\section*{Double-diffraction phase of a weak grating above a mirror}

\subsection*{Problem}

A plane wave falls on a thin, weak transmission grating that stands at a distance $D$ above a plane mirror of angle-independent reflectivity. The light crosses the grating, is reflected, and crosses the grating again. Find the ratio $r_1/r_0$ of the first to the zeroth reflected order in terms of the transmission orders $t_0$ and $t_1$, and bound the terms that are dropped. Determine what the phase of this ratio does to the image, and evaluate the result for a model of an extreme-ultraviolet (EUV) mask.

\subsection*{1. Premises and conventions}

The grating lies in the plane $z=0$, with its lines along $y$ and with pitch $p$ along $x$. The $z$ axis points from the grating toward the mirror, which lies at $z=D\ge 0$; ``down'' means toward increasing $z$. The light arrives from $z<0$ in the $xz$ plane, at an angle $\theta$ to the $z$ axis, tilted toward positive $x$, with $0\le\theta<\pi/2$. All lengths are measured at the mask.

\textbf{P1 (field).} The light is monochromatic, with vacuum wavelength $\lambda$ and time factor $e^{-i\omega t}$. Its electric field points along $y$. There is vacuum on both sides of the grating, where the complex amplitude $U(x,z)$ obeys the Helmholtz equation
\begin{equation}
\frac{\partial^2U}{\partial x^2}+\frac{\partial^2U}{\partial z^2}+k^2U=0,\qquad k=\frac{2\pi}{\lambda}.
\label{helm}
\end{equation}

\textbf{P2 (thin grating).} The grating reflects nothing. It multiplies a wave that crosses it by a bounded periodic function $t(x)$, which is the same for both directions of crossing and for all angles. The transmission orders $t_m$ are the Fourier coefficients of this function:
\begin{equation}
t(x)=\sum_m t_m e^{imGx},\qquad t_m=\frac1p\int_0^p t(x)\,e^{-imGx}\,dx,\qquad G=\frac{2\pi}{p}.
\label{four}
\end{equation}

\textbf{P3 (mirror).} The mirror conserves the wavenumber along $x$. In the plane $z=D$ the amplitude of each upward wave is $\rho$ times that of the corresponding downward wave. The complex number $\rho\ne0$ is the same, in modulus and in phase, for all orders.

\textbf{P4 (weak grating).} The mean transmission $t_0$ is not zero, and the relative orders $\tau_m=t_m/t_0$ satisfy
\begin{equation}
\eta^2\equiv\sum_{m\ne0}|\tau_m|^2=\frac{1}{p\,|t_0|^2}\int_0^p|t(x)-t_0|^2\,dx\ll1 .
\label{eta}
\end{equation}
The second equality is Parseval's theorem. It identifies $\eta$ as the root-mean-square modulation of the transmission relative to its mean.

\textbf{P5 (orders).} The orders $0$ and $\pm1$ propagate, which requires $\sin\theta+\lambda/p<1$, and no order runs parallel to the grating.

\subsection*{2. The plane-wave orders}

The incident wave is given unit amplitude at the origin:
\begin{equation}
U_{\rm inc}=e^{i(k_{x,0}x+k_{z,0}z)},\qquad k_{x,0}=k\sin\theta,\qquad k_{z,0}=k\cos\theta .
\end{equation}
Multiplication by $t(x)$ adds whole multiples of $G$ to the wavenumber along $x$, and by P3 the mirror leaves that wavenumber unchanged. Every field in the problem is therefore a sum of terms $f_m(z)\,e^{ik_{x,m}x}$ with
\begin{equation}
k_{x,m}=k\sin\theta+mG .
\label{kx}
\end{equation}
Terms with different $m$ are orthogonal over one period, so each satisfies \eqref{helm} separately. This gives $f_m''+k_{z,m}^2f_m=0$, with the solutions $e^{\pm ik_{z,m}z}$, where
\begin{equation}
k_{z,m}=\begin{cases}\sqrt{k^2-k_{x,m}^2}, & |k_{x,m}|<k,\\[2pt] i\sqrt{k_{x,m}^2-k^2}, & |k_{x,m}|>k.\end{cases}
\label{kz}
\end{equation}
With the time factor of P1, the solution $e^{+ik_{z,m}z}$ travels or decays downward, and $e^{-ik_{z,m}z}$ travels or decays upward. The same number $k_{z,m}$ thus serves for both directions. A propagating order makes an angle $\theta_m$ with the normal, where
\begin{equation}
\sin\theta_m=\sin\theta+m\frac{\lambda}{p},\qquad k_{z,m}=k\cos\theta_m .
\label{grat}
\end{equation}
We define the difference of normal wavenumbers
\begin{equation}
q_m=k_{z,m}-k_{z,0},\qquad q\equiv q_1 .
\label{qdef}
\end{equation}
Because $k_{z,0}$ is real and the imaginary part of $k_{z,m}$ is not negative, every order, propagating or evanescent, obeys
\begin{equation}
\left|e^{2iq_mD}\right|\le1 .
\label{mod}
\end{equation}

\subsection*{3. The two crossings and the reflection}

\textbf{First crossing.} By P2 the downward field just below the grating is
\begin{equation}
t(x)\,e^{ik_{x,0}x}=\sum_m t_m e^{ik_{x,m}x}.
\end{equation}
The grating reflects nothing, so the light returning from the mirror adds nothing to these downward amplitudes, and there is no series of multiple reflections. The field in the gap $0<z<D$ is then
\begin{equation}
U=\sum_m\left(t_m e^{ik_{z,m}z}+B_m e^{-ik_{z,m}z}\right)e^{ik_{x,m}x},
\end{equation}
where the upward amplitudes $B_m$ are still to be found.

\textbf{Reflection.} Premise P3, applied to each order at $z=D$, gives
\begin{equation}
B_m e^{-ik_{z,m}D}=\rho\,t_m e^{ik_{z,m}D},\qquad\text{so}\qquad B_m=\rho\,t_m e^{2ik_{z,m}D}.
\label{round}
\end{equation}
The factor $2$ in the exponent counts the way down and the way up, both of which are travelled in order $m$.

\textbf{Second crossing.} The upward field just below the grating is $\sum_mB_me^{ik_{x,m}x}$. Multiplying it by $t(x)$ and using $k_{x,m}+lG=k_{x,m+l}$, we obtain the upward field just above the grating:
\begin{equation}
t(x)\sum_mB_me^{ik_{x,m}x}=\sum_l\sum_m t_l\,B_m\,e^{ik_{x,m+l}x}.
\label{second}
\end{equation}
The reflected orders $r_n$ are defined by writing the upward field in $z<0$ as
\begin{equation}
U_{\rm r}(x,z)=\sum_n r_n\,e^{i(k_{x,n}x-k_{z,n}z)} .
\label{refl}
\end{equation}
This definition refers the phases of all $r_n$ to the point $x=0$ of the grating plane. Setting $z=0$ in \eqref{refl}, collecting the terms with $m+l=n$ in \eqref{second}, and inserting \eqref{round} yields
\begin{equation}
r_n=\rho\sum_m t_{n-m}\,t_m\,e^{2ik_{z,m}D}.
\label{full}
\end{equation}
Each term describes one path: diffraction into order $m$, a round trip in that order, and diffraction from order $m$ into order $n$. The sum converges absolutely by \eqref{mod} and the Cauchy--Schwarz inequality, since $\sum_m|t_m|^2$ is finite. The smallness of $\eta$ has not been used so far.

\subsection*{4. The weak-grating limit}

The path that stays in order $0$ throughout has the amplitude
\begin{equation}
N=\rho\,t_0^2\,e^{2ik_{z,0}D},
\end{equation}
which is not zero by P3 and P4. Dividing \eqref{full} by $N$ and using \eqref{qdef} gives
\begin{equation}
\frac{r_n}{N}=\sum_m\tau_{n-m}\,\tau_m\,e^{2iq_mD},\qquad \tau_0=1,\quad q_0=0 .
\label{norm}
\end{equation}
We sort the terms by the number of factors $\tau$ with nonzero index that they contain.

For $n=0$ the term $m=0$ equals $1$, and each of the other terms contains two such factors. For $n\ne0$ there are two terms with a single such factor. The term $m=0$ equals $\tau_n$: the light crosses the gap in order $0$ and is diffracted on its way out. The term $m=n$ equals $\tau_ne^{2iq_nD}$: the light is diffracted on its way in and crosses the gap in order $n$. Each remaining term contains two such factors. Hence
\begin{equation}
\frac{r_0}{N}=1+R_0,\qquad \frac{r_n}{N}=w_n+R_n\quad(n\ne0),
\label{split}
\end{equation}
with
\begin{equation}
w_n=\tau_n\left(1+e^{2iq_nD}\right),\qquad R_n=\sum_{m\ne0,\,n}\tau_{n-m}\,\tau_m\,e^{2iq_mD}.
\label{wR}
\end{equation}
The definition of $R_n$ covers $n=0$ as well.

To bound the remainders, apply \eqref{mod} and then the Cauchy--Schwarz inequality:
\begin{equation}
|R_n|\le\Bigl(\sum_{m\ne0,\,n}|\tau_{n-m}|^2\Bigr)^{1/2}\Bigl(\sum_{m\ne0,\,n}|\tau_m|^2\Bigr)^{1/2}\le\eta^2 .
\end{equation}
The last step holds because neither sum contains $\tau_0$, so each is part of the sum in \eqref{eta}. From \eqref{split},
\begin{equation}
\frac{r_n}{r_0}-w_n=\frac{w_n+R_n}{1+R_0}-w_n=\frac{R_n-w_nR_0}{1+R_0}.
\label{diff}
\end{equation}
The triangle inequality gives $|w_n|\le2|\tau_n|$ and $|1+R_0|\ge1-\eta^2$, and therefore
\begin{equation}
\left|\frac{r_n}{r_0}-w_n\right|\le\frac{\eta^2\,(1+2|\tau_n|)}{1-\eta^2}.
\label{bound}
\end{equation}
This bound is of second order in the modulation and does not depend on $D$. To first order in the modulation, $r_n/r_0$ therefore equals $w_n$.

\subsection*{5. The order ratio}

Taking half of the phase out of the bracket in \eqref{wR} gives
\begin{equation}
1+e^{2iq_nD}=e^{iq_nD}\left(e^{-iq_nD}+e^{iq_nD}\right)=2\cos(q_nD)\,e^{iq_nD},
\end{equation}
so that
\begin{equation}
w_n=2\tau_n\cos(q_nD)\,e^{iq_nD}.
\label{wn}
\end{equation}
For $n=1$ this is the required result. Under P1--P5, to first order in the modulation, and with phases referred to the grating plane,
\begin{equation}
\boxed{\;\frac{r_1}{r_0}=2\,\frac{t_1}{t_0}\,\cos(Dq)\,e^{iDq},\qquad q=k_{z,1}-k_{z,0}\;}
\label{result}
\end{equation}
with an absolute error bounded by \eqref{bound}. The mirror coefficient $\rho$ has cancelled, because by P3 it is common to all paths.

By P5 the number $q$ is real. The modulus of the ratio is thus $2|t_1/t_0|\,|\cos(Dq)|$. For $t_1\ne0$ its phase exceeds that of $t_1/t_0$ by $Dq$ where the cosine is positive, and by $Dq+\pi$ where the cosine is negative. The angle $Dq$ is the double-diffraction phase. It is the mean of the phases $0$ and $2Dq$ of two paths of equal strength, and the cosine expresses their interference. The two paths cancel when $2Dq$ is an odd multiple of $\pi$, which first happens at
\begin{equation}
D_0=\frac{\pi}{2|q|}.
\label{zero}
\end{equation}

As a check, put $D=0$. The two crossings then multiply the incident wave by $\rho\,t(x)^2$. To first order $t^2=t_0^2\,(1+2\sum_{m\ne0}\tau_me^{imGx})$, whose first and zeroth coefficients have the ratio $2t_1/t_0$, in agreement with \eqref{result}.

\subsection*{6. Dependence on angle and pitch}

For a propagating order, \eqref{grat} gives $q_n=k(\cos\theta_n-\cos\theta)$ and $nG=k(\sin\theta_n-\sin\theta)$. The sum-to-product formulas turn the quotient of these two expressions into a tangent:
\begin{equation}
q_n=-nG\,\tan\frac{\theta_n+\theta}{2}.
\label{tan}
\end{equation}
Since $\theta_1>\theta\ge0$, the number $q_1$ is negative. The number $q_{-1}$ vanishes when $\theta_{-1}=-\theta$, that is, when $\lambda/p=2\sin\theta$, and it is positive for smaller $\lambda/p$.

To separate the effects of tilt and pitch, regard $k_z=\sqrt{k^2-k_x^2}$ as a function of $k_x$. Its first derivative is $-k_x/k_z$ and its second is $-k^2/k_z^3$. At the incident direction these equal $-\tan\theta$ and $-1/(k\cos^3\theta)$. Taylor expansion in the increment $nG$ gives
\begin{equation}
q_nD=-n\,\frac{2\pi D\tan\theta}{p}-n^2\,\frac{\pi\lambda D}{p^2\cos^3\theta}+O\!\left(\frac{D\lambda^2}{p^3}\right)
\label{taylor}
\end{equation}
at fixed $n$ and $\theta$. The first term is odd in $n$ and contains no wavelength. If it is kept alone, the round trip multiplies each $t_m$ by $e^{-2imGD\tan\theta}$, apart from a common factor. By \eqref{four} this replaces $t(x)$ with $t(x-2D\tan\theta)$, and the reflected field becomes proportional to $t(x)\,t(x-2D\tan\theta)$. The first term therefore describes the grating multiplied by its own displaced geometrical shadow. The second term is even in $n$ and gives the orders $+1$ and $-1$ the same phase.

The separation into odd and even parts can be made without expansion. Define
\begin{equation}
\alpha=\frac{q_{-1}-q_1}{2},\qquad \beta=-\frac{q_1+q_{-1}}{2},\qquad\text{so that}\qquad q_{\pm1}=\mp\alpha-\beta .
\label{ab}
\end{equation}
The second derivative found above is negative, so $k_{z,1}+k_{z,-1}<2k_{z,0}$ and $\beta>0$. For $\theta>0$ we have $|k_{x,-1}|<k_{x,1}$, hence $k_{z,-1}>k_{z,1}$ and $\alpha>0$. It follows that $|q_1|=\alpha+\beta$ exceeds $|q_{-1}|=|\alpha-\beta|$. With the abbreviation
\begin{equation}
c_{\pm1}=\cos(q_{\pm1}D),
\end{equation}
we conclude that $0<c_1<c_{-1}$ for $\theta>0$ and $0<D<D_0$. To first order in the modulation, a grating with $|t_1|=|t_{-1}|\ne0$ then reflects first orders of unequal amplitude, with $|w_1|<|w_{-1}|$ by \eqref{wn}. At normal incidence $\alpha=0$, and for the same grating these first-order amplitudes are equal, $|w_1|=|w_{-1}|$.

\subsection*{7. Effect on the image}

\textbf{Change of reference plane.} Continue the reflected field \eqref{refl} as a free wave to a plane $z=z_f$, which may lie on either side of the grating. Order $n$ acquires the factor $e^{-ik_{z,n}z_f}$, and the ratio \eqref{wn} becomes
\begin{equation}
w_ne^{-iq_nz_f}=\tau_n\left[e^{-iq_nz_f}+e^{iq_n(2D-z_f)}\right]=2\tau_n\cos(q_nD)\,e^{iq_n(D-z_f)} .
\label{plane}
\end{equation}
A single grating at $z=z_g$, crossed by the upward zeroth order, would give the ratio $\tau_ne^{iq_n(z_g-z_f)}$. The two terms in the bracket are thus those of the grating at $z_g=0$ and of its mirror image at $z_g=2D$. In the plane midway between them, $z_f=D$, the factor $e^{iq_n(D-z_f)}$ equals $1$ for all orders at once. A change of reference plane removes the double-diffraction phase, while the factors $\cos(q_nD)$ remain.

\textbf{Three-beam image.} Add the premise that an aberration-free system, focused on the plane $z_f$, passes the orders $0$ and $\pm1$ with equal weight and blocks the rest. Image coordinates are referred to the mask. Let the grating be symmetric about $x=0$, so that $\tau_1=\tau_{-1}=|\tau|e^{i\varphi}$, and write $s=D-z_f$. By \eqref{plane}, the image field divided by that of the zeroth order is
\begin{equation}
u(x)=1+2|\tau|e^{i\varphi}\left[c_1e^{i(Gx+q_1s)}+c_{-1}e^{i(-Gx+q_{-1}s)}\right].
\end{equation}
In the intensity $|u|^2$, the squared modulus of the bracket contributes a constant and a harmonic of period $p/2$. The component of period $p$ comes from the cross terms with the zeroth order:
\begin{equation}
I_1(x)=4|\tau|\left[c_1\cos(Gx+q_1s+\varphi)+c_{-1}\cos(Gx-q_{-1}s-\varphi)\right].
\end{equation}
Insert \eqref{ab} and put $X=Gx-\alpha s$ and $\psi=\varphi-\beta s$. The arguments of the two cosines become $X+\psi$ and $X-\psi$, so the bracket is the real part of $e^{iX}(c_1e^{i\psi}+c_{-1}e^{-i\psi})$. With a modulus $M$ and a phase $\chi$ defined by
\begin{equation}
Me^{i\chi}=c_1e^{i\psi}+c_{-1}e^{-i\psi},\qquad M^2=c_1^2+c_{-1}^2+2c_1c_{-1}\cos2\psi ,
\label{M}
\end{equation}
the fringe takes the form
\begin{equation}
I_1(x)=4|\tau|\,M\cos\bigl[G(x-x_0)\bigr],\qquad x_0=\frac{\alpha s-\chi}{G}.
\label{fringe}
\end{equation}
For $D<D_0$ the product $c_1c_{-1}$ is positive, and $M$ is greatest when $\psi$ is a multiple of $\pi$. The maximum with $\psi=0$ lies at
\begin{equation}
z_f=D-\frac{\varphi}{\beta},
\label{focus}
\end{equation}
where $M=c_1+c_{-1}$. For a pure amplitude modulation with $\varphi=0$ this plane of best focus is the mirror plane. There $s=0$ and $\chi=0$, so the fringe is also undisplaced. Focusing on the mirror plane thus corrects the displacement and restores the greatest modulation, which is still lower than its value for $D=0$ by the factor $(c_1+c_{-1})/2$.

\subsection*{8. A mirror with a buried reflection plane}

Consider a model of a multilayer whose surface lies at $z=h$. Let its reflection coefficient for order $m$, referred to that surface, be
\begin{equation}
\rho_m=\rho_s\,e^{2iq_mL},
\label{buried}
\end{equation}
with constants $\rho_s$ and $L\ge0$. For propagating orders this means a constant modulus and a phase linear in $k_{z,m}$. The round trip from the grating plane then multiplies order $m$ by
\begin{equation}
\rho_m\,e^{2ik_{z,m}h}=\left(\rho_s\,e^{-2ik_{z,0}L}\right)e^{2ik_{z,m}(h+L)} .
\end{equation}
The factor in parentheses does not depend on $m$, so this is the round-trip factor of \eqref{round} with $\rho=\rho_se^{-2ik_{z,0}L}$ and
\begin{equation}
D=h+L .
\end{equation}
The mirror enters the derivation through \eqref{round} alone. All results above therefore hold for this model, with the mirror plane at a depth $L$ below its surface.

\subsection*{9. Numerical illustration}

Take EUV light of wavelength $\lambda=13.5$~nm, incident at $\theta=6^\circ$ on a grating of mask-scale pitch $p=128$~nm above a Mo/Si multilayer. The multilayer is represented by the model \eqref{buried}, with an assumed depth $L=50$~nm. The absorber is represented by a thin grating at an assumed height $h=30$~nm above the surface, so that $D=80$~nm. Its transmission is assumed to be
\begin{equation}
t(x)=t_0\left(1+2\tau\cos Gx\right),\qquad \tau=0.1,
\end{equation}
which gives $\tau_{\pm1}=\tau$, $\varphi=0$ and $\eta^2=2\tau^2=0.02$. The values of $t_0$ and $\rho_s$ cancel from the ratios. The results that follow are those of this model.

The wavenumbers are $k=0.4654$~nm$^{-1}$ and $G=0.04909$~nm$^{-1}$. With $\sin\theta=0.1045$ and $\lambda/p=0.1055$, both first orders propagate. Equations \eqref{grat}, \eqref{qdef} and \eqref{wn} give the following values.

\begin{center}
\begin{tabular}{lrr}
\hline
Quantity & $n=+1$ & $n=-1$\\
\hline
$\theta_n$ (degrees) & $12.122$ & $-0.054$\\
$q_n$ (nm$^{-1}$) & $-0.00783$ & $0.00255$\\
$q_nD$ (rad) & $-0.626$ & $0.204$\\
$q_nD$ (degrees) & $-35.9$ & $11.7$\\
$\cos(q_nD)$ & $0.810$ & $0.979$\\
$|w_n|$ & $0.162$ & $0.196$\\
\hline
\end{tabular}
\end{center}

Both cosines are positive, so the tabulated angles $q_nD$ are the phases of the ratios $w_n$. The two terms of \eqref{taylor} for $n=+1$ are $-0.413$~rad and $-0.211$~rad. They give the phases $-0.623$~rad for $n=+1$ and $0.202$~rad for $n=-1$, to be compared with the table. By \eqref{zero}, order $+1$ would vanish at $D_0=201$~nm.

For this grating the error of the weak limit follows in closed form. Every term of $R_{\pm1}$ contains a coefficient $\tau_m$ with $|m|\ge2$, so $R_{\pm1}=0$, while
\begin{equation}
R_0=\tau^2\left(e^{2iq_1D}+e^{2iq_{-1}D}\right).
\end{equation}
By \eqref{split} the full ratios are $r_{\pm1}/r_0=w_{\pm1}/(1+R_0)$. They differ from $w_{\pm1}$ by the relative amount $|R_0/(1+R_0)|$, which is $1.3$ percent. For order $+1$ the full ratio has modulus $0.160$ and phase $-35.6^\circ$. Its absolute deviation from $w_1$ is $0.0022$, below the bound $0.0245$ of \eqref{bound}.

The comparison of the weak limit \eqref{wn} with the full ratios $w_{\pm1}/(1+R_0)$ extends to other distances, and the figure shows their moduli against $D$ for $\lambda=13.5$~nm, $\theta=6^\circ$, $p=128$~nm and $\tau=0.1$. The two paths of order $+1$ cancel at $D_0=201$~nm and reinforce each other again beyond it, while order $-1$, with its smaller $|q_{-1}|$, falls only slowly. The full ratios stay within about 2 percent of the weak limit over the whole range.

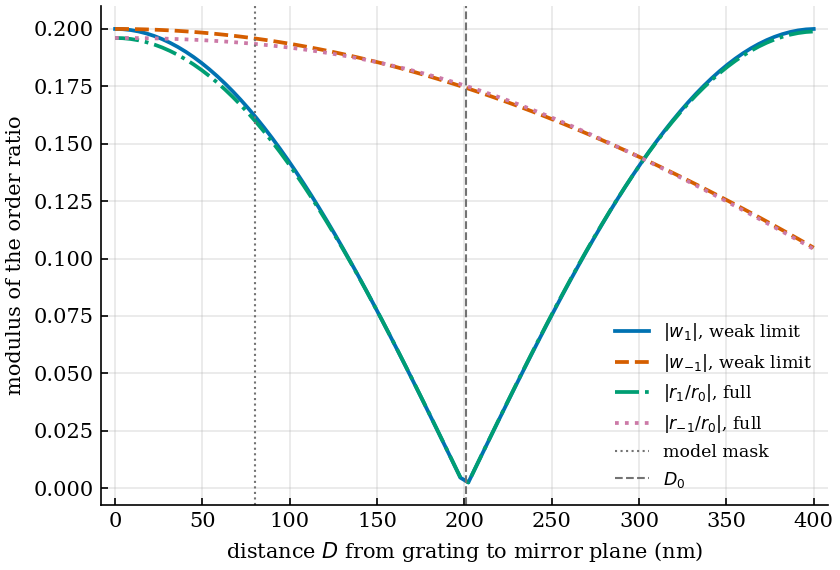

For the image, \eqref{ab} gives $\alpha D=0.415$~rad and $\beta D=0.211$~rad. With the focus on the grating plane, $s=D$, equations \eqref{M} and \eqref{fringe} give a fringe amplitude $4\tau M=0.700$, in units of the zeroth-order intensity, and a displacement $x_0=8.04$~nm at mask scale. With the focus on the mirror plane, as \eqref{focus} prescribes, the displacement is zero and the amplitude rises to $0.716$. The amplitude for $D=0$ would be $8\tau=0.800$.

In this model the double diffraction thus gives order $+1$ a phase of $-35.9^\circ$ and order $-1$ a phase of $11.7^\circ$, and it leaves the amplitude of order $+1$ at $0.827$ times that of order $-1$.